# What pulls on the nucleus of a neutral atom that is polarized by an ion?

**Question**

In atomic units, an ion of charge $q$ and a neutral atom of polarizability $\alpha$, say Li⁺ and Be, have the induction energy $-\alpha q^2/2R^4$, so they attract with a force $2\alpha q^2/R^5$. By the Hellmann–Feynman theorem, the force on each nucleus should follow from the electron density by plain electrostatics.

For the ion I can see how: the induced dipole pulls on it. But a neutral atom feels no net force in a uniform field, so the polarized cloud has to cancel the applied field at its own nucleus. What, then, pulls the Be nucleus toward the ion? Can both forces be derived from the density, so that they come out equal and opposite?

**Answer**

The two forces come from different orders of the density. The ion is pulled by the first-order induced dipole. At the nucleus of the neutral atom the first-order density cancels the field of the ion, and the pull comes from a second-order density, bilinear in the ion's field and field gradient.

## Premises and conventions

I use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$. The atom A has $N$ electrons and a nucleus of charge $Z$ at the origin. The ion B is at $R\hat{\mathbf z}$, so a positive force on A and a negative force on B mean attraction. The number density of the electrons is $n(\mathbf r)$, with $\int n\,d^3r=N$. I keep $N$ and $Z$ distinct to show where neutrality enters.

1. The nucleus and the ion are held fixed, and the electrons obey the nonrelativistic, spin-free Coulomb Hamiltonian.
2. The ion is a point charge $q$, and all $N$ electrons belong to the atom.
3. The isolated atom has an orbitally nondegenerate ground state $\psi_0$ of zero orbital angular momentum and definite parity, separated from the excited states by a gap. Wavefunctions are taken real.
4. The ion's potential is expanded in multipoles about the nucleus and treated by Rayleigh–Schrödinger perturbation theory, with corrections to the wavefunction that decay exponentially. The results are statements about the coefficients of the resulting formal series in $q$ and $1/R$. Overlap of the cloud with the ion is excluded from the model.

## 1. The two Hellmann–Feynman forces

Put the nucleus at $a\hat{\mathbf z}$ for the moment:

$$H=\sum_i\left[-\tfrac12\nabla_i^2-\frac{Z}{|\mathbf r_i-a\hat{\mathbf z}|}+v(\mathbf r_i)\right]+\sum_{i<j}\frac1{r_{ij}}+\frac{Zq}{R-a},\qquad v(\mathbf r)=-\frac{q}{|\mathbf r-R\hat{\mathbf z}|}.$$

For a normalized eigenstate $\Psi$ and a parameter $s$, the terms of $dE/ds$ that contain $\partial\Psi/\partial s$ add up to $E\,d\langle\Psi|\Psi\rangle/ds=0$. Hence $dE/ds=\langle\partial H/\partial s\rangle$, which is the Hellmann–Feynman theorem. Taking $s=a$ and $s=R$, and then setting $a=0$, gives the $z$ components of the forces:

$$F_A=-\frac{Zq}{R^2}+Z\,\mathcal E[n],\qquad \mathcal E[n]=\int n\,\frac{\cos\theta}{r^2}\,d^3r, \tag{1}$$

$$F_B=\frac{Zq}{R^2}-\int n\,\frac{\partial v}{\partial R}\,d^3r. \tag{2}$$

Here $\mathcal E[n]$ is the electric field of the electrons at the nucleus, and $\theta$ is measured from the $z$ axis.

The integrand of (2) contains an explicit factor $q$, through $v$, while that of (1) does not. A force of order $q^2$ therefore requires the first-order density in (2) and the second-order density in (1).

## 2. The density, order by order

The Legendre expansion of the ion's potential is

$$v=-\sum_{l\ge0}\lambda_l\,r^lP_l(\cos\theta),\qquad \lambda_l=\frac{q}{R^{l+1}}. \tag{3}$$

Define $M_l=\sum_i r_i^lP_l(\cos\theta_i)$, so that $M_0=N$ and $M_1=\sum_i z_i$. With $H_0$ the Hamiltonian of the isolated atom and $E_0$ its ground-state energy,

$$H=H_0+\frac{(Z-N)q}{R}-\sum_{l\ge1}\lambda_lM_l .$$

The second term is a constant and leaves the state unchanged. The $\lambda_1$ term is the uniform part of the ion's field, and the $\lambda_2$ term is its gradient.

Write $\Psi=\psi_0+\sum_{l\ge1}\lambda_l\psi_l+\lambda_1^2\psi_{11}+\lambda_1\lambda_2\psi_{12}+\dots$ The first-order energies vanish because $\langle\psi_0|M_l|\psi_0\rangle=0$ for $l\ge1$ in a spherical state. The $\lambda_1\lambda_2$ terms of the energy and of the norm vanish because $M_1$ and $M_2$ have opposite parity. Collecting powers in the Schrödinger equation then gives

$$(H_0-E_0)\psi_l=M_l\psi_0,\qquad (H_0-E_0)\psi_{12}=M_1\psi_2+M_2\psi_1 . \tag{4}$$

The density has a matching expansion. Its coefficient $n_l$ is the one-electron density formed from $2\psi_0\psi_l$, and $n_{12}$ is formed from $2(\psi_0\psi_{12}+\psi_1\psi_2)$.

Since $H_0$ and $\psi_0$ single out no direction, each coefficient transforms under rotations and inversion like the product of the perturbations that generate it. Thus $n_l$ is a radial function times $P_l$. A second-order coefficient $n_{ll'}$ contains the $P_L$ with $|l-l'|\le L\le l+l'$ and $l+l'+L$ even. The complete list through $R^{-5}$ is:

| Term | Order | Angular content |
|---|---|---|
| $n_0$ | $1$ | $P_0$ |
| $\lambda_1n_1$ | $q/R^2$ | $P_1$ |
| $\lambda_2n_2$ | $q/R^3$ | $P_2$ |
| $\lambda_3n_3$ | $q/R^4$ | $P_3$ |
| $\lambda_1^2n_{11}$ | $q^2/R^4$ | $P_0,\ P_2$ |
| $\lambda_4n_4$ | $q/R^5$ | $P_4$ |
| $\lambda_1\lambda_2n_{12}$ | $q^2/R^5$ | $P_1,\ P_3$ |

By the orthogonality of the Legendre polynomials, $\langle M_l\rangle$ picks out the $P_l$ part of the density, and $\mathcal E[n]$ picks out the $P_1$ part.

## 3. The force on the ion

Solve the first of equations (4) in the eigenstates $|k\rangle$ of $H_0$, continuum included. The $P_1$ entries of the table give

$$\langle M_1\rangle=\alpha\lambda_1+O(R^{-5}),\qquad \alpha=2\langle\psi_0|M_1|\psi_1\rangle=2\sum_{k\ne0}\frac{|\langle k|M_1|\psi_0\rangle|^2}{E_k-E_0}.$$

The electrons are negative, so the induced dipole moment is $\mu_z=-\alpha q/R^2$. Differentiating (3) with respect to $R$ gives

$$\int n\,\frac{\partial v}{\partial R}\,d^3r=\sum_{l\ge0}\frac{(l+1)\,q\,\langle M_l\rangle}{R^{l+2}}=\frac{Nq}{R^2}+\frac{2\alpha q^2}{R^5}+O(R^{-7}). \tag{5}$$

The remainder follows from the table: for $l\ge2$, $\langle M_l\rangle$ is of order $R^{-3}$ or higher and is multiplied by $R^{-4}$ or a higher power. The correction to $\langle M_1\rangle$ enters at $R^{-8}$. Inserting (5) in (2),

$$F_B=\frac{(Z-N)q}{R^2}-\frac{2\alpha q^2}{R^5}+O(R^{-7}). \tag{6}$$

The induction term equals $q\cdot2\mu_z/R^3$, the charge times the axial field of the **first-order dipole**. It also equals $-dE_{\rm ind}/dR$ for the second-order energy $E_{\rm ind}=-\lambda_1^2\langle\psi_0|M_1|\psi_1\rangle=-\alpha q^2/2R^4$.

## 4. The force on the nucleus

Two entries of the table have a $P_1$ part, so

$$\mathcal E[n]=\frac{q}{R^2}\,\mathcal E[n_1]+\frac{q^2}{R^5}\,\mathcal E[n_{12}]+O(R^{-6}). \tag{7}$$

Both coefficients can be found without solving (4). Let $T=\sum_i\partial/\partial z_i$, which generates a common translation of all the electrons. It commutes with the kinetic energy and with the electron repulsion, leaving

$$[T,H]=\sum_i\left(\frac{Zz_i}{r_i^3}+\frac{\partial v(\mathbf r_i)}{\partial z_i}\right).$$

In an eigenstate, $\langle[T,H]\rangle=E\langle T\rangle-E\langle T\rangle=0$. This holds order by order, because the Schrödinger equation does and because premise 4 removes the surface terms. It says that the total force on the electrons is zero.

The potential $v$ depends on $z$ and $R$ through $z-R$, so $\partial v/\partial z=-\partial v/\partial R$. The vanishing commutator therefore reads

$$Z\,\mathcal E[n]=\int n\,\frac{\partial v}{\partial R}\,d^3r. \tag{8}$$

Insert (7) on the left and (5) on the right, and compare the coefficients of $q/R^2$ and of $q^2/R^5$:

$$\boxed{\;\mathcal E[n_1]=\frac NZ,\qquad \mathcal E[n_{12}]=\frac{2\alpha}{Z}\;} \tag{9}$$

The first relation is the dipole shielding sum rule. The ion's field at the nucleus is $-q/R^2$, and the first-order density adds $(N/Z)\,q/R^2$. For $N=Z$ the two cancel. No other $n_l$ has a $P_1$ part, so the force on the nucleus of a neutral atom vanishes to first order in $q$ at every power of $1/R$.

The second relation supplies the missing force. The term $n_{11}$ is even under inversion and gives no field at the nucleus, so the leading contribution is that of the **second-order dipole–quadrupole density** $n_{12}$. From (1), (5) and (8),

$$F_A=\underbrace{-\frac{Zq}{R^2}}_{\text{ion}}+\underbrace{\frac{Nq}{R^2}}_{n_1}+\underbrace{\frac{2\alpha q^2}{R^5}}_{n_{12}}+O(R^{-7}). \tag{10}$$

For the neutral atom, (6) and (10) become

$$\boxed{\;F_A=-F_B=\frac{2\alpha q^2}{R^5}+O(R^{-7})\;}$$

which is an attraction for either sign of $q$. Adding (1) and (2) and using (8) shows that $F_A+F_B=0$ at every order of the series.

Equation (8) also shows how the force reaches the nucleus. The field gradient pulls on the displaced cloud with the force $2q\langle M_1\rangle/R^3$. A stationary cloud must be held back by the nucleus with the opposite force, and $n_{12}$ is the distortion through which the two exert this force on each other.

## 5. A direct check with hydrogen

For $N=Z=1$, equations (4) can be solved and (9) tested without the commutator. Here $\psi_0=e^{-r}/\sqrt\pi$, and for a radial function $f$,

$$(H_0-E_0)\,fP_L\psi_0=(D_Lf)\,P_L\psi_0,\qquad D_Lf=-\tfrac12f''+\Big(1-\frac1r\Big)f'+\frac{L(L+1)}{2r^2}f .$$

The first-order functions are $\psi_l=f_lP_l\psi_0$ with $D_lf_l=r^l$. Substitution confirms

$$f_1=r+\frac{r^2}{2},\qquad f_2=\frac{r^2}{2}+\frac{r^3}{3}.$$

Since $P_1P_2=\tfrac25P_1+\tfrac35P_3$, the $P_1$ part of $\psi_{12}$ is $gP_1\psi_0$ with

$$D_1g=\tfrac25\,(rf_2+r^2f_1)=\tfrac35r^3+\tfrac13r^4 .$$

Matching powers of $r$ from the highest downward gives

$$g=\frac{23}{4}\left(r+\frac{r^2}{2}+\frac{r^3}{5}+\frac{r^4}{15}\right)+\frac{r^5}{15}.$$

Now $n_1=2\psi_0^2f_1\cos\theta$, and the $P_1$ part of $n_{12}$ is $2\psi_0^2\,(g+\tfrac25f_1f_2)\cos\theta$. The angular integral of $\cos^2\theta$ is $4\pi/3$, and $\int_0^\infty r^ke^{-2r}dr=k!/2^{k+1}$, so

$$\alpha=\frac83\int_0^\infty r^3f_1\,e^{-2r}dr=\frac92,\qquad \mathcal E[n_1]=\frac83\int_0^\infty f_1\,e^{-2r}dr=1,$$

$$\mathcal E[n_{12}]=\frac83\int_0^\infty\Big(g+\tfrac25f_1f_2\Big)e^{-2r}dr=8+1=9=2\alpha .$$

Both relations in (9) are reproduced.

The force per unit radius that each spherical shell of the hydrogen cloud exerts at order $q^2/R^5$ is plotted in magnitude: for the nucleus it is the integrand of $\mathcal E[n_{12}]$, and for the ion it is twice the integrand of $\alpha$. The pull on the nucleus peaks close in, while the pull on the ion comes mostly from shells farther out. The two curves arise from different orders of the density and differ in shape, yet both enclose the area $2\alpha$, so the forces balance.

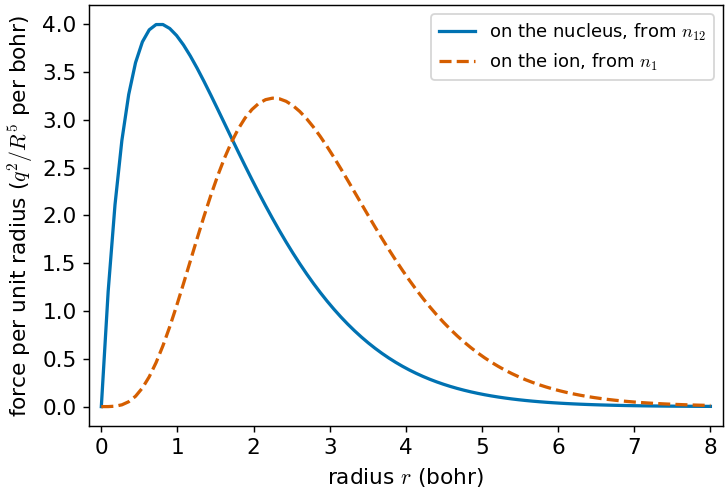

## 6. Numbers for Be with Li⁺

Model the Be atom by $Z$ = 4 and $N$ = 4, with a ground state obeying premise 3 and an assumed round polarizability $\alpha$ = 40 atomic units. Results that contain $\alpha$ belong to this model. Take Li⁺ as a point charge $q$ = 1 at $R$ = 15 bohr, or 0.794 nm.

The induced dipole is $\mu_z$ = −0.178 atomic units, and the induction energy is −10.8 meV. The terms of (6) and (10) are:

| Acts on | Source | Formula | Force (atomic units) | Force (N) |
|---|---|---|---|---|
| Be nucleus | bare ion | $-Zq/R^2$ | −0.0178 | −1.46 × 10⁻⁹ |
| Be nucleus | first-order density $n_1$ | $Nq/R^2$ | 0.0178 | 1.46 × 10⁻⁹ |
| Be nucleus | second-order density $n_{12}$ | $2\alpha q^2/R^5$ | 1.05 × 10⁻⁴ | 8.68 × 10⁻¹² |
| Li⁺ | first-order density $n_1$ | $-2\alpha q^2/R^5$ | −1.05 × 10⁻⁴ | −8.68 × 10⁻¹² |

The first two rows cancel. The field left at the Be nucleus, $2\alpha q^2/ZR^5$, is 1.35 × 10⁷ V/m and points toward the ion. Its magnitude is the fraction $2\alpha q/ZR^3$ = 0.00593 of the ion's bare field. Acting on the nuclear charge, it gives a force of 8.68 × 10⁻¹² N, equal and opposite to the pull of the induced dipole on Li⁺.